First-order energy of two determinants to all orders in overlap

The first-order energy E⁽¹⁰⁾ of symmetry-adapted perturbation theory between two single-determinant monomers has a closed form in the inverse overlap matrix of their occupied orbitals. It differs from the Heitler–London interaction energy by a Landshoff term, which vanishes for self-consistent orbitals in a common basis, and a Murrell term, which has no part below fourth order in overlap.

1. Definitions

Atomic units are used, the nuclei are fixed and the Hamiltonian is nonrelativistic. Of the N electrons, the first N_A are assigned to monomer A and the other N_B to monomer B, so that H = H_A + H_B + V. The operator H_A is the sum of h_A = −½∇² + v_A over the electrons of A, plus their mutual repulsion; v_A is the potential energy of an electron in the field of the nuclei of A. Every definition for A has a counterpart for B. Nuclear repulsion within a monomer cancels from the interaction energy and is omitted. With V₀ the repulsion between the nuclei of A and those of B,

V = V₀ + Σ_i v_B(i) + Σ_j v_A(j) + Σ_ij 1/r_ij,   (1)

where i runs over the electrons of A and j over those of B.

The normalized determinant Φ_A is built from orthonormal spin orbitals a, a′, …, and Φ_B from orthonormal spin orbitals b, b′, …. Their product is Φ = Φ_AΦ_B, and E_A = ⟨Φ_A|H_A|Φ_A⟩. As orbital labels, i, j, k, l run over all N occupied spin orbitals, which are taken to be linearly independent. A bare Σ runs over every orbital label in its term. For arbitrary spin orbitals,

⟨uw|yz⟩ = ∫ u*(1) w*(2) y(1) z(2) r₁₂⁻¹ d1 d2,   ⟨uw‖yz⟩ = ⟨uw|yz⟩ − ⟨uw|zy⟩.

The Fock operator f_A and the electrostatic potential energy ω_A are defined by

⟨u|f_A|y⟩ = ⟨u|h_A|y⟩ + Σ_a ⟨ua‖ya⟩,
⟨u|ω_A|y⟩ = ⟨u|v_A|y⟩ + Σ_a ⟨ua|ya⟩.   (2)

Let F be the sum of f_A over the electrons of A and f_B over those of B, and let W = H_A + H_B − F. With 𝒜 the N-electron antisymmetrizer, normalized so that 𝒜² = 𝒜, two averages are needed:

⟨O⟩ = ⟨Φ|O|Φ⟩,   ⟦O⟧ = ⟨Φ|O𝒜|Φ⟩ / ⟨Φ|𝒜|Φ⟩.   (3)

The first-order energy, the Landshoff term, the Murrell term and the Heitler–London interaction energy are

E⁽¹⁰⁾ = ⟦V⟧,   Δ_L = ⟦F⟧ − ⟨F⟩,   Δ_M = ⟦W⟧ − ⟨W⟩,
E_HL = ⟦H⟧ − E_A − E_B.   (4)

The superscript means first order in V and zeroth order in W. Since H commutes with 𝒜, ⟦H⟧ is the energy expectation value of the state 𝒜Φ.

Write the overlap matrix M_ij = ⟨i|j⟩ as M = 1 + S. The blocks of S within A and within B are zero. Define

D = (1 + S)⁻¹,   d_i = Σ_k |k⟩ D_ki,   x_i = d_i − |i⟩.   (5)

Finally, Q_A = 1 − Σ_a |a⟩⟨a| projects out the occupied space of A, and b⊥ = Q_A b, a⊥ = Q_B a.

2. Statement

To all orders in overlap,

E⁽¹⁰⁾ = V₀ + Σ ⟨a|v_B|k⟩ D_ka + Σ ⟨b|v_A|k⟩ D_kb + Σ ⟨ab|kl⟩ (D_ka D_lb − D_kb D_la)
= V₀ + Σ ⟨a|v_B|d_a⟩ + Σ ⟨b|v_A|d_b⟩ + Σ ⟨ab‖d_a d_b⟩.   (6)

The Heitler–London interaction energy is

E_HL = E⁽¹⁰⁾ + Δ_L + Δ_M,   (7)

with

Δ_L = Σ ⟨a|f_A|b⊥⟩ D_ba + Σ ⟨b|f_B|a⊥⟩ D_ab,   (8)

Δ_M = ½ Σ ⟨aa′‖b⊥ b′⊥⟩ D_ba D_b′a′ + ½ Σ ⟨bb′‖a⊥ a′⊥⟩ D_ab D_a′b′.   (9)

Orders in overlap are counted as follows. An integral carries one order for each electron coordinate in which an orbital of A is paired with an orbital of B. Thus ⟨ab|ab⟩ is of order zero, S_ab and ⟨a|h_A|b⟩ are of order S, and ⟨ab|ba⟩ and ⟨aa′|bb′⟩ are of order S². Three corollaries then hold.

(i) The series D = 1 − S + S² − … converges, and it gives E⁽¹⁰⁾ = E_elst + E_exch(S²) + O(S⁴), where

E_elst = V₀ + Σ ⟨a|v_B|a⟩ + Σ ⟨b|v_A|b⟩ + Σ ⟨ab|ab⟩,   (10)

E_exch(S²) = −Σ [⟨a|ω_B|b⊥⟩ S_ba + ⟨b|ω_A|a⊥⟩ S_ab + ⟨ab|b⊥ a⊥⟩].   (11)

(ii) Δ_L = 0 if both monomers satisfy their Hartree–Fock equations, either without basis restriction or in one basis common to both (a dimer basis). For general orbitals Δ_L is of order S².

(iii) Δ_M is of order S⁴, whether or not the orbitals are self-consistent.

3. First derivation: cofactors of the overlap determinant

Reduction to an orbital product. Let Θ be the simple product in which electron i occupies orbital i. Then Φ is proportional to 𝒜_A𝒜_BΘ, where 𝒜_A and 𝒜_B antisymmetrize within the monomers. Each of V, F, H_A and H_B commutes with 𝒜_A𝒜_B, and 𝒜 absorbs this factor from either side. For these operators Φ may therefore be replaced by Θ in ⟦O⟧. The denominator becomes a sum over permutations π:

N! ⟨Θ|𝒜|Θ⟩ = Σ_π sgn(π) M_1π(1) M_2π(2) … M_Nπ(N) = det M.   (12)

Linear independence makes M positive definite, so det M > 0.

Löwdin's rules. In the numerator, an operator o acting on electron i replaces the factor M_iπ(i) in (12) by ⟨i|o|π(i)⟩. Collect the permutations with π(i) = k. The coefficient of ⟨i|o|k⟩ is the determinant of M with row i replaced by the unit row that has its 1 in column k. Likewise, for the operator 1/r_ij, the coefficient of ⟨ij|kl⟩ is the determinant of M with rows i and j replaced by the unit rows k and l.

To evaluate these cofactors, multiply the modified matrix on the right by D, which divides its determinant by det M. Because MD = 1, each untouched row becomes the corresponding row of the unit matrix. Row i becomes row k of D, and in the second case row j becomes row l of D. The determinant of the product is D_ki in the first case and D_ki D_lj − D_kj D_li in the second. The contributions to ⟦O⟧ are therefore

o(i) → Σ_k ⟨i|o|k⟩ D_ki = ⟨i|o|d_i⟩,   (13)

1/r_ij → Σ_kl ⟨ij|kl⟩ (D_ki D_lj − D_kj D_li) = ⟨ij‖d_i d_j⟩.   (14)

The interaction operator. In Θ the electrons of A occupy the orbitals a, and those of B the orbitals b. Applying (13) and (14) to the terms of (1) gives (6).

The monomer operators. The same rules give

⟦H_A⟧ = Σ ⟨a|h_A|d_a⟩ + ½ Σ ⟨aa′‖d_a d_a′⟩.

Insert d_a = a + x_a. The terms without x add up to E_A. The two two-electron terms linear in x are equal, as is seen by interchanging a with a′ and electron 1 with electron 2. By (2) they combine with the h_A term to form the Fock operator. Hence

⟦H_A⟧ = E_A + Σ ⟨a|f_A|x_a⟩ + ½ Σ ⟨aa′‖x_a x_a′⟩.   (15)

Rule (13) applied to F gives

⟦F⟧ − ⟨F⟩ = Σ ⟨a|f_A|x_a⟩ + Σ ⟨b|f_B|x_b⟩.

The linear terms of (15) and of its counterpart for B thus make up Δ_L. Since W = H_A + H_B − F, the quadratic terms make up Δ_M. Adding ⟦V⟧ and subtracting E_A + E_B gives (7).

It remains to express x_a through the orbitals of B. From (5), ⟨j|d_i⟩ = (MD)_ji = δ_ji. So x_a is orthogonal to every occupied orbital of A and is unchanged by Q_A. Applying Q_A to its expansion removes the orbitals of A and leaves

x_a = Σ_b b⊥ D_ba,   and likewise   x_b = Σ_a a⊥ D_ab.   (16)

Substitution in the linear and quadratic terms of (15) gives (8) and (9).

4. Second derivation: paired orbitals and monomer excitations

Pairing. A unitary transformation of the occupied orbitals of one monomer multiplies Φ by a phase and leaves (3) unchanged. By the singular value decomposition of the block S_ab, the orbitals can be chosen in pairs (a, b) with real overlap σ ≥ 0, each pair being orthogonal to all other occupied orbitals. Linear independence requires σ < 1. For each pair define

e_a = (a − σb)/(1 − σ²),   e_b = (b − σa)/(1 − σ²).   (17)

An orbital without a partner has σ = 0 and e_i = |i⟩. Direct evaluation gives ⟨e_i|j⟩ = δ_ij. Put ξ_i = e_i − |i⟩. Within a pair b⊥ = b − σa, so

Q_A e_a = ξ_a = −σ b⊥/(1 − σ²),   Q_A e_b = e_b,   (18)

and the same holds with A and B interchanged.

Overlaps of excited products. Let c†(u) create and c(u) annihilate an electron in the spin orbital u, with

c(u) c†(y) + c†(y) c(u) = ⟨u|y⟩.

Up to a constant that does not depend on the orbitals, 𝒜Φ is the state Ψ = c†(1) … c†(N)|vac⟩. If Φ′ arises from Φ by replacing some orbitals, and Ψ′ from Ψ by the same replacements, then

⟨Φ′|𝒜|Φ⟩ / ⟨Φ|𝒜|Φ⟩ = ⟨Ψ′|Ψ⟩ / ⟨Ψ|Ψ⟩.

Call this ratio the amplitude T of the replacement. The operator c(e_i) anticommutes with every creator in Ψ except c†(i), which it removes. The replacement i → u is therefore performed by c†(u) c(e_i), and the double replacement i → u, j → w by c†(u) c†(w) c(e_j) c(e_i). The amplitudes are the expectation values in Ψ of the adjoints of these operators.

Each e_i is a combination of occupied orbitals, so the Pauli principle gives c†(e_i)Ψ = 0. Anticommuting the creators to the right then yields

c†(e_i) c(u) Ψ = ⟨u|e_i⟩ Ψ,
c†(e_j) c(w) c(u) Ψ = [⟨w|e_j⟩ c(u) − ⟨u|e_j⟩ c(w)] Ψ.

Acting on the second line with c†(e_i) and using the first gives

T(i→u) = ⟨u|e_i⟩,
T(i→u, j→w) = ⟨u|e_i⟩⟨w|e_j⟩ − ⟨u|e_j⟩⟨w|e_i⟩.   (19)

Excitations produced by the operators. Complete the occupied orbitals of A to an orthonormal basis with virtual orbitals m, m′, …, and those of B with n, n′, …, so that Σ |m⟩⟨m| = Q_A and Σ |n⟩⟨n| = Q_B. The functions VΦ, FΦ and WΦ are antisymmetric within each monomer and can be expanded in products of monomer determinants. Denote such a product by its replacements. The Slater–Condon rules, applied within each monomer, give

⟨Φ|V = E_elst ⟨Φ| + Σ ⟨a|ω_B|m⟩ ⟨a→m| + Σ ⟨b|ω_A|n⟩ ⟨b→n| + Σ ⟨ab|mn⟩ ⟨a→m, b→n|,   (20)

⟨Φ|(F − ⟨F⟩) = Σ ⟨a|f_A|m⟩ ⟨a→m| + Σ ⟨b|f_B|n⟩ ⟨b→n|,   (21)

⟨Φ|(W − ⟨W⟩) = ¼ Σ ⟨aa′‖mm′⟩ ⟨a→m, a′→m′| + ¼ Σ ⟨bb′‖nn′⟩ ⟨b→n, b′→n′|.   (22)

Here E_elst = ⟨V⟩ is the expression (10). Single excitations are absent from (22) because H_A and F have the same matrix element ⟨a|f_A|m⟩ between Φ and the product a→m, and similarly for B.

Summation. Multiply (20)–(22) on the right by 𝒜|Φ⟩/⟨Φ|𝒜|Φ⟩. Each excited bra turns into its amplitude (19). The sums over virtual orbitals produce Q_A and Q_B, whose action is given by (18). The results are

E⁽¹⁰⁾ = E_elst + Σ ⟨a|ω_B|ξ_a⟩ + Σ ⟨b|ω_A|ξ_b⟩ + Σ [⟨ab|ξ_a ξ_b⟩ − ⟨ab|e_b e_a⟩],   (23)

Δ_L = Σ ⟨a|f_A|ξ_a⟩ + Σ ⟨b|f_B|ξ_b⟩,
Δ_M = ½ Σ ⟨aa′‖ξ_a ξ_a′⟩ + ½ Σ ⟨bb′‖ξ_b ξ_b′⟩.   (24)

In Δ_M the two terms of the double amplitude contribute equally, which turns ¼ into ½. Since H = F + W + V and ⟨F⟩ + ⟨W⟩ = E_A + E_B, the three quantities add up to E_HL. This is (7).

Return to general orbitals. In the paired orbitals, 1 + S consists of 2 × 2 blocks with diagonal elements 1 and off-diagonal elements σ, together with unit entries for unpaired orbitals. The inverse of a block has

D_aa = D_bb = 1/(1 − σ²),   D_ab = D_ba = −σ/(1 − σ²).

Thus e_i = d_i and ξ_i = x_i, and (24) with (18) becomes (8) and (9). In (23), write out E_elst, ω_A and ω_B. The four Coulomb integrals ⟨ab|ab⟩, ⟨ab|ξ_a b⟩, ⟨ab|a ξ_b⟩ and ⟨ab|ξ_a ξ_b⟩ add up to ⟨ab|e_a e_b⟩, which gives (6). Under a unitary transformation U within the monomers, D becomes U†DU, and the factors U cancel against those from the integrals. Equations (6), (8) and (9) therefore hold for the original orbitals as well.

5. Proof of the corollaries

(i) Reversing the sign of every orbital b turns S into −S, so the eigenvalues of S lie symmetrically about zero. They exceed −1 because 1 + S is positive definite. Hence they are also below 1, and the geometric series for D converges.

Even powers of S connect a monomer with itself, and odd powers connect A with B. It follows that

D_ba = −S_ba + O(S³),   D_bb′ = δ_bb′ + O(S²).

Use (6) in the form (23), with ξ = x and e = d. The product of an orbital a* with any b⊥ is of first order. By (16), a* x_a is then of second order, with leading part −Σ_b a* b⊥ S_ba. This gives the first two terms of (11) and shows that ⟨ab|x_a x_b⟩ is of fourth order. Since d_b is orthogonal to the occupied orbitals of A, it equals Σ_b′ b′⊥ D_b′b, and similarly for d_a. Therefore ⟨ab|d_b d_a⟩ = ⟨ab|b⊥ a⊥⟩ + O(S⁴), which gives the last term of (11).

Expression (11) is also the single-exchange energy. A permutation that moves ν electrons from A to B moves ν back and produces terms of order 2ν. Acting on Φ, the permutations with ν = 0 and ν = 1 add up to a multiple of 1 − 𝒫, where 𝒫 is the sum of the N_A N_B transpositions between the monomers. Expanding the ratio (3) to second order gives

E_exch(S²) = −⟨V𝒫⟩ + ⟨V⟩⟨𝒫⟩.   (25)

(ii) The Hartree–Fock equations of A state that ⟨a|f_A|u⟩ = 0 for every u in the variational space that is orthogonal to the occupied orbitals of A. Without basis restriction, b⊥ is such a function. In a dimer basis both b and the orbitals of A lie in the variational space, so b⊥ again qualifies. The same holds for B, and every term of (8) vanishes. For general orbitals each term is the product of a first-order integral and a first-order element of D, and is of order S².

(iii) In (9) each integral contains two first-order products and is multiplied by two first-order elements of D. So Δ_M is of order S⁴, and its leading part follows on replacing those elements of D by the elements of −S.

6. What each route assumes

Both routes assume one determinant per monomer, linear independence of the N occupied spin orbitals, and a Hamiltonian made of one- and two-electron terms. Neither assumes small overlap. Self-consistency is not used in (6)–(9); it enters in corollary (ii).

The first route works within the occupied space and needs the integrals among occupied orbitals to be finite. Its rules (13) and (14) rest on the invertibility of M. Orthonormality within the monomers enters afterwards, when E_A and f_A are recognized in (15) and when (16) is derived. The Landshoff and Murrell terms appear as the parts of the monomer energies that are linear and quadratic in x.

The second route uses orthonormality within the monomers from the start, in the pairing and in the Slater–Condon rules. It needs complete sets of virtual orbitals and square-integrable functions VΦ, FΦ and WΦ. These virtual orbitals serve as a resolution of the identity and need not lie in the basis used for the occupied ones. Cofactors are replaced by the anticommutation relations and the Pauli principle. The Landshoff and Murrell terms appear as the contributions of single and double excitations within one monomer.

7. Li⁺ + H⁻ at 3 bohr

Let A be Li⁺, with nuclear charge Z_A = 3, and B be H⁻, with Z_B = 1. At the distance R = 3 bohr, V₀ = Z_A Z_B/R. Each ion has one doubly occupied real spatial orbital, now written a or b, and σ = ⟨a|b⟩. Then b⊥ = b − σa, a⊥ = a − σb, d_a = a⊥/(1 − σ²) and d_b = b⊥/(1 − σ²). Summing over spin in (6), (8), (9) and (11) gives

E⁽¹⁰⁾ = V₀ + 2⟨a|v_B|d_a⟩ + 2⟨b|v_A|d_b⟩ + 4⟨ab|d_a d_b⟩ − 2⟨ab|d_b d_a⟩,

Δ_L = −2σ [⟨a|f_A|b⊥⟩ + ⟨b|f_B|a⊥⟩]/(1 − σ²),

Δ_M = σ² [⟨aa|b⊥ b⊥⟩ + ⟨bb|a⊥ a⊥⟩]/(1 − σ²)²,

E_exch(S²) = −2σ [⟨a|ω_B|b⊥⟩ + ⟨b|ω_A|a⊥⟩] − 2⟨ab|b⊥ a⊥⟩.

The two integrals in Δ_M are Coulomb self-energies of the real densities a b⊥ and b a⊥, so Δ_M cannot be negative for this pair.

As a model, place one Gaussian (2α/π)^(3/4) exp(−αr²) on each nucleus: χ₁ on Li with an assumed exponent of 2.0 bohr⁻², and χ₂ on H with an assumed exponent of 0.12 bohr⁻². All values below belong to this model.

For two Gaussians with exponents α and α′ and centres a distance ℓ apart, put p = α + α′ and κ = αα′/p. Their overlap is (2√(αα′)/p)^(3/2) exp(−κℓ²), and their kinetic integral is κ(3 − 2κℓ²) times the overlap. Their product is the overlap times a normalized Gaussian density of exponent p, centred at the exponent-weighted mean of the two centres. At a distance L this density has the potential erf(L√p)/L, with the limit 2√(p/π) at L = 0. Two such densities with exponents p and q repel according to the same expression with pq/(p + q) in place of p.

Two sets of orbitals are compared. In the monomer basis, a = χ₁ and b = χ₂. In the dimer basis, a and b are the normalized forms of χ₁ + t_A χ₂ and χ₂ + t_B χ₁. The Hartree–Fock conditions are then that E_A = 2⟨a|h_A|a⟩ + ⟨aa|aa⟩ be stationary in t_A and E_B in t_B. They are met at t_A = 0.0798 and t_B = −0.00260.

The last row of the table is calculated from (3) and (4) without D. With electrons 1 and 3 given spin up and electrons 2 and 4 spin down, spin integration reduces 𝒜 to a multiple of (1 − P₁₃)(1 − P₂₄), where P_ij interchanges spatial coordinates. Energies are in meV.

Quantity | Monomer basis | Dimer basis
σ | 0.1134 | 0.1883
E_elst | -8599.15 | -8560.44
E_exch(S²) | 1428.93 | 2741.94
E⁽¹⁰⁾ − E_elst | 1446.06 | 2820.41
E⁽¹⁰⁾ | -7153.09 | -5740.03
Δ_L | 828.07 | 0
Δ_M | 4.74 | 26.33
E⁽¹⁰⁾ + Δ_L + Δ_M | -6320.27 | -5713.70
E_HL, direct | -6320.27 | -5713.70

The last two rows agree, as (7) requires. The S² term supplies 98.8 % of the exchange energy E⁽¹⁰⁾ − E_elst in the monomer basis and 97.2 % in the dimer basis. In the monomer basis Δ_L is larger than Δ_M. In the dimer basis Δ_L vanishes, and E_HL − E⁽¹⁰⁾ is the Murrell term.

The energy contributions that arise from overlap are plotted on a logarithmic scale against R for the monomer basis, with the exponents held at 2.0 and 0.12 bohr⁻². The exchange energy E⁽¹⁰⁾ − E_elst and Δ_L, both of order S², fall off together as the ions separate. The exchange energy beyond E_exch(S²) and Δ_M are of order S⁴, so they lie well below and fall about twice as steeply.

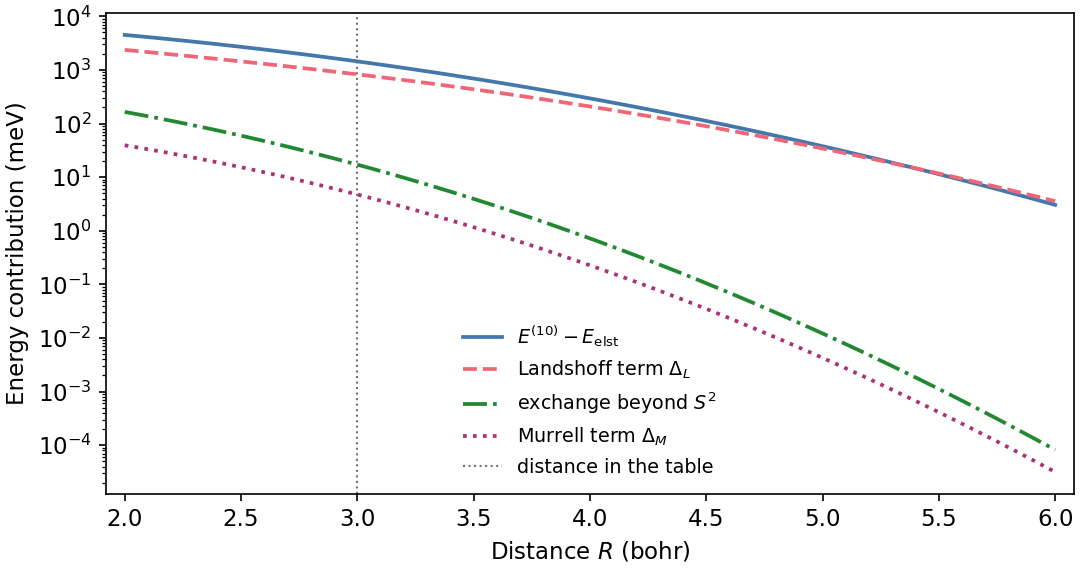

Both sets of orbitals span the same two-dimensional space, so they give the same state 𝒜Φ and the same total energy, ⟦H⟧ = -6.5317 hartree. The two values of E_HL therefore differ by the amount by which the dimer basis lowers E_A + E_B, which is 606.57 meV.